\section*{Question}

A superluminescent diode of centre wavelength $\lambda_0=840$ nm and bandwidth $\Delta\lambda=50$ nm (full width at half maximum, FWHM, of a Gaussian power spectrum) illuminates a scanning interference microscope of low numerical aperture. One pixel views the apex of a solder bump in air. State whether the fringe envelope, plotted against surface height, becomes wider or narrower, and by how much, when

(a) the bandwidth is raised to 100 nm;

(b) the centre wavelength is raised to 1300 nm at the original bandwidth;

(c) the reflectance of the bump falls to one quarter;

(d) a dispersive plate is left uncompensated in one arm;

(e) the bandwidth is raised to 100 nm with the plate of (d) in place.

Each change starts from the original instrument, except (e), which starts from (d).

\section*{Solution}

\subsection*{Premises and the original width}

Light travels along the optical axis, the index of air is set to 1, and the surface is level within the pixel. The reflectances, the reflection phases and the detector response are constant across the spectrum. Let $s$ be the height of the surface measured from the position of equal paths. Light crosses this distance twice, so the optical path difference is $2s$. With $k=2\pi/\lambda$, $k_0=2\pi/\lambda_0$ and $q=k-k_0$, the oscillating part of the signal is
\begin{equation}
I_{\mathrm{osc}}(s)=2\sqrt{R_{\mathrm r}R_{\mathrm s}}\;\mathrm{Re}\left[e^{2ik_0s}\int_{-\infty}^{\infty}S(q)\,e^{2iqs}\,dq\right],
\end{equation}
where $R_{\mathrm r}$ and $R_{\mathrm s}$ are the reflectances of reference and bump, and $S$ is the power spectrum, including constant instrument factors. A constant reflection phase shifts the fringes and leaves the modulus of the integral unchanged. The envelope is $2\sqrt{R_{\mathrm r}R_{\mathrm s}}$ times this modulus.

For a narrow spectrum, $k$ is linearised about $\lambda_0$. The spectrum is then Gaussian in $q$ as well, with FWHM
\begin{equation}
\Delta k=\frac{2\pi\,\Delta\lambda}{\lambda_0^2},\qquad
S(q)=S_0\,e^{-aq^2},\qquad a=\frac{4\ln2}{\Delta k^2}.
\end{equation}
The Gaussian integral gives an envelope proportional to $e^{-s^2/a}$. It falls to half its peak at $s=\pm\sqrt{a\ln2}$, so its FWHM in height is
\begin{equation}
W=2\sqrt{a\ln2}=\frac{4\ln2}{\Delta k}=\frac{2\ln2}{\pi}\,\frac{\lambda_0^2}{\Delta\lambda}.
\end{equation}
For the original instrument $W=6.23$ $\mu$m. Against optical path difference the same envelope has the width $2W=12.5$ $\mu$m.

Check of the linearisation: with a Gaussian in wavelength and the full relation $k=2\pi/\lambda$, numerical integration gives a relative envelope of 0.5001 at $s=W/2$, against the value $1/2$ that defines $W$.

\subsection*{(a) Larger bandwidth}

\textit{Reasoning.} Fringes of different wavenumber coincide at $s=0$ and drift out of step as $|s|$ grows. A wider spread of wavenumbers brings them out of step at a smaller height, so the envelope narrows.

\textit{Calculation.} At fixed $\lambda_0$, $W\propto1/\Delta\lambda$. Doubling the bandwidth halves the width:
\begin{equation}
W_a=\frac{W}{2}=3.11\ \mu\mathrm{m}.
\end{equation}
The integration without linearisation gives a relative envelope of 0.5004 at $s=W_a/2$.

\subsection*{(b) Longer centre wavelength}

\textit{Reasoning.} The same interval of wavelength covers a smaller interval of wavenumber at a longer wavelength, because $|dk/d\lambda|=2\pi/\lambda^2$. The fringes stay in step over a greater height, and the envelope widens.

\textit{Calculation.} With $\Delta\lambda$ fixed, the width grows as the square of the centre wavelength:
\begin{equation}
W_b=W\left(\frac{1300}{840}\right)^2=14.9\ \mu\mathrm{m},
\end{equation}
an increase of 140\%. The fringe period in height is $\lambda_0/2$, so the number of periods within the FWHM, $2W/\lambda_0$, grows in proportion to $\lambda_0$, from 14.8 to 22.9.

\subsection*{(c) Lower reflectance}

\textit{Reasoning.} The reflectance multiplies the fringes of all wavenumbers by the same factor. It alters the height of the envelope and leaves its shape unchanged.

\textit{Calculation.} The prefactor $2\sqrt{R_{\mathrm r}R_{\mathrm s}}$ changes by $\sqrt{1/4}=1/2$. The peak amplitude is halved, and the FWHM remains 6.23 $\mu$m.

\subsection*{(d) Uncompensated plate}

Let the plate add the phase $\varphi_0+\varphi_1q+\tfrac12\beta q^2$ to the phase difference $2ks$, with an assumed $\beta=20$ $\mu$m$^2$. The constant term shifts the fringes under the envelope. The linear term moves the envelope centre to $s=-\varphi_1/2$. From here on, $s$ is measured from that centre.

\textit{Reasoning.} The phase $2qs+\tfrac12\beta q^2$ is stationary in $q$ at $s=-\beta q/2$, a different height for each wavenumber. Across the FWHM of the spectrum these heights spread over
\begin{equation}
P=\tfrac12|\beta|\,\Delta k .
\end{equation}
The envelope therefore widens. Reversing the sign of $\beta$ mirrors the envelope in $s$ and leaves its width unchanged.

\textit{Calculation.} In the Gaussian integral $a$ is replaced by $A=a-i\beta/2$, and the envelope becomes proportional to $\exp[-s^2\,\mathrm{Re}(1/A)]$, where
\begin{equation}
\mathrm{Re}\,\frac1A=\frac{a}{a^2+\beta^2/4}.
\end{equation}
Setting the exponential to $1/2$ gives
\begin{equation}
W_d^2=4\ln2\;\frac{a^2+\beta^2/4}{a}
=\left(\frac{4\ln2}{\Delta k}\right)^2+\left(\frac{\beta\,\Delta k}{2}\right)^2=W^2+P^2 .
\end{equation}
Here $P=4.45$ $\mu$m and $W_d=7.66$ $\mu$m, an increase of 22.9\%. The peak amplitude is multiplied by $\sqrt{a/|A|}=(1+P^2/W^2)^{-1/4}=0.902$.

\subsection*{(e) Larger bandwidth with the plate in place}

\textit{Reasoning.} Two contributions now compete. Doubling $\Delta k$ halves $W$ and doubles $P$. The change in the squared width is
\begin{equation}
\left(\frac{W^2}{4}+4P^2\right)-\left(W^2+P^2\right)=3\left(P^2-\frac{W^2}{4}\right),
\end{equation}
which is positive when $P>W/2$. In (d) the ratio $P/W$ is 0.715, above $1/2$. The envelope widens, opposite to the result of (a).

\textit{Calculation.}
\begin{equation}
W_e=\sqrt{\frac{W^2}{4}+4P^2}=9.43\ \mu\mathrm{m},
\end{equation}
an increase of 23.2\% over $W_d$. Between the two bandwidths the width passes through a minimum. Since the product $WP=2|\beta|\ln2$ does not depend on $\Delta k$, the sum $W^2+P^2$ is smallest at $W=P$, which gives
\begin{equation}
\Delta\lambda_{\mathrm{min}}=\frac{\lambda_0^2}{2\pi}\sqrt{\frac{8\ln2}{|\beta|}}=59.1\ \mathrm{nm},
\qquad
W_{\mathrm{min}}=2\sqrt{|\beta|\ln2}=7.45\ \mu\mathrm{m}.
\end{equation}

The minimisation of $W^2+P^2$ is illustrated in the figure, which shows the envelope FWHM with and without the plate, together with $P$, against bandwidth for $\lambda_0=840$ nm and $\beta=20$ $\mu$m$^2$. Without the plate the width falls throughout; with it, the width falls to a minimum at the bandwidth where $W$ and $P$ cross, then rises. The points for (d) and (e) lie on opposite sides of this minimum, with (e) the higher.

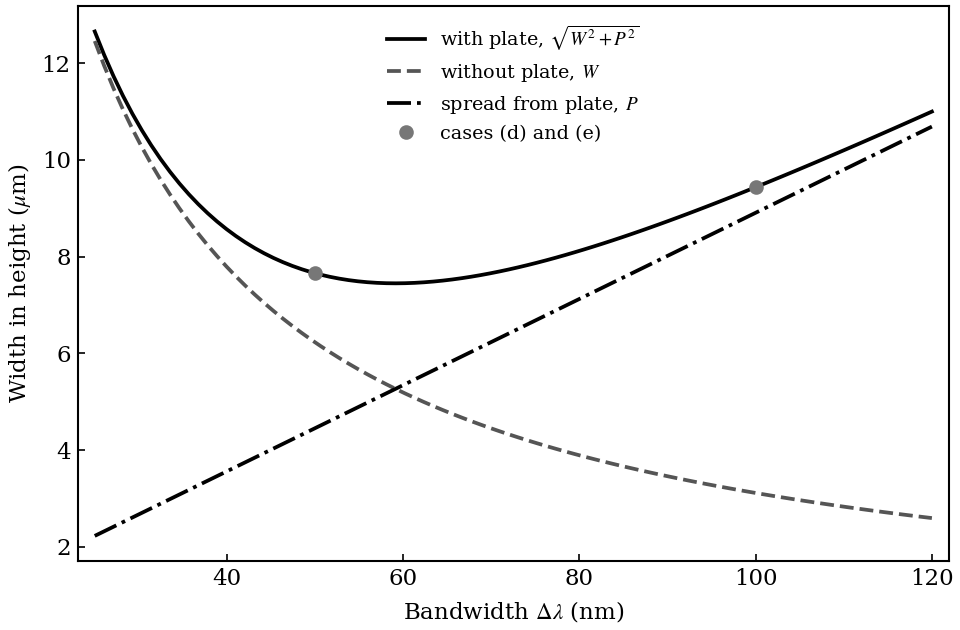

\subsection*{Summary of answers}

\begin{tabular}{llll}
Change & Effect on width & Before ($\mu$m) & After ($\mu$m)\\
\hline
(a) bandwidth doubled & narrower & 6.23 & 3.11\\
(b) longer wavelength & wider & 6.23 & 14.9\\
(c) reflectance quartered & none & 6.23 & 6.23\\
(d) plate added & wider & 6.23 & 7.66\\
(e) bandwidth doubled, plate present & wider & 7.66 & 9.43
\end{tabular}